## Does a late capture clock help both setup and hold?

I am modelling a path between two rising-edge flip-flops in sensor-node logic at 0.4 V, near threshold. The capture clock arrives later than the launch clock by a fixed skew $s$. These are assumed values for the model at this supply:

| Quantity | Value (ns) |
|---|---|
| skew $s = t_\text{capture}-t_\text{launch}$ | 5 |
| clock-to-output delay $t_{cq,\min}$, $t_{cq,\max}$ | 3, 6 |
| path delay $D_{\min}$, $D_{\max}$ | 1, 80 |
| $t_\text{setup}$, $t_\text{hold}$ | 4, 2 |

At a period of 100 ns, the data may still change inside the capture flip-flop's setup-and-hold window. Going to 200 ns doesn't shorten the overlap. Is the hold condition met?

---

## Answer

No, it is violated. The tempting argument below says otherwise.

### Wrong attempt: the hold result is false

"A later capture edge gives the data more time, so the skew relaxes both constraints:

$$T \ge t_{cq,\max}+D_{\max}+t_\text{setup}-s,$$

$$t_{cq,\min}+D_{\min}\ge t_\text{hold}-s.$$

The hold slack, left side minus right side, is 7.0 ns. It is positive, so hold is met."

### The symptom

Put a launch edge at time zero. The new data can reach the capture flip-flop at $t_{cq,\min}+D_{\min}=$ 4.0 ns. The capture edge that should store the *old* data comes at $s=$ 5 ns. The old data can thus be overwritten before it is stored, although the attempt reports positive hold slack.

### The faulty line

The second inequality is wrong. Setup asks whether new data arrives early enough for the next capture edge. Hold asks whether old data stays long enough after the current one. Delaying the capture edges helps the first and hurts the second.

### The mended derivation

Take one period $T$ for both clocks, a fixed skew, and data that is to be captured one cycle after launch. With launch edges at $0, T, 2T,\dots$, the matching capture edges fall at $s, T+s, 2T+s,\dots$

**Setup.** Data launched at zero must settle at least $t_\text{setup}$ before the edge at $T+s$:

$$t_{cq,\max}+D_{\max}\le T+s-t_\text{setup}$$

$$\boxed{T\ge t_{cq,\max}+D_{\max}+t_\text{setup}-s}$$

**Hold.** The same launch must not disturb the old data until $t_\text{hold}$ after the edge at $s$:

$$\boxed{t_{cq,\min}+D_{\min}\ge t_\text{hold}+s}$$

Both events in the hold condition belong to the same clock cycle, so $T$ does not appear. With the delays and skew fixed, a slower clock cannot repair a hold violation.

### Size of the error

The setup constraint gives a minimum period of 85 ns, so 100 ns satisfies it. The correct hold slack is

$$t_{cq,\min}+D_{\min}-t_\text{hold}-s,$$

which is −3.0 ns. The wrong sign overstates the slack by $2s=$ 10 ns, enough to turn a violation into an apparent pass.

The correct hold slack falls as the skew grows and crosses zero at $s=$ 2.0 ns, while the setup slack rises. Both are plotted against $s$, together with the hold slack from the wrong attempt, for the tabulated delays, setup time and hold time; the setup slack is $T$ minus its minimum, at $T=$ 100 ns. The two hold lines start together at zero skew and move apart, and at the model's skew they lie on opposite sides of zero.

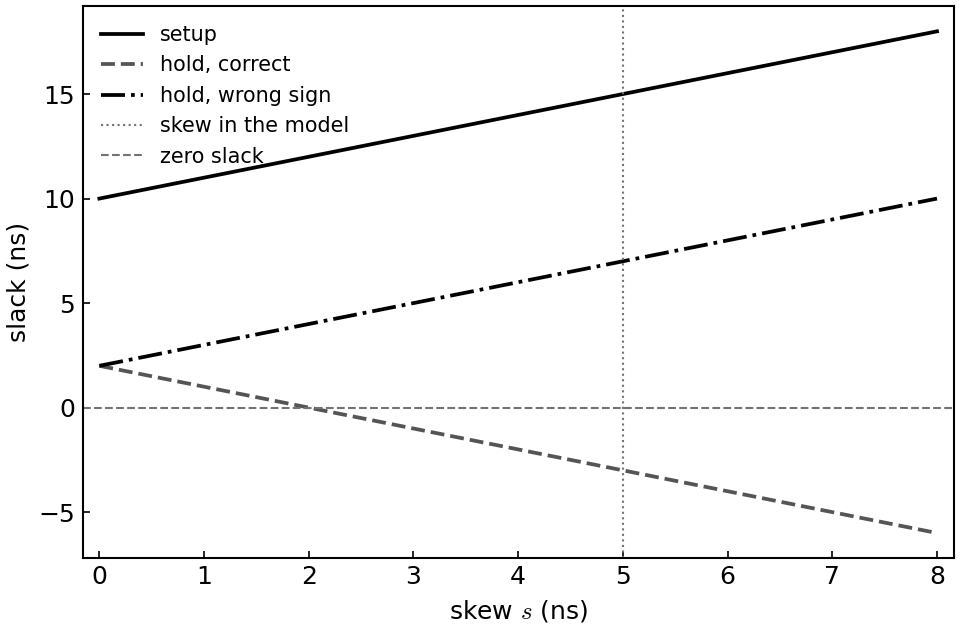

To meet hold at this skew, raise $D_{\min}$ from 1 ns to at least

$$t_\text{hold}+s-t_{cq,\min},$$

or 4.0 ns. If the added delay leaves $D_{\max}$ unchanged, the minimum period stays the same.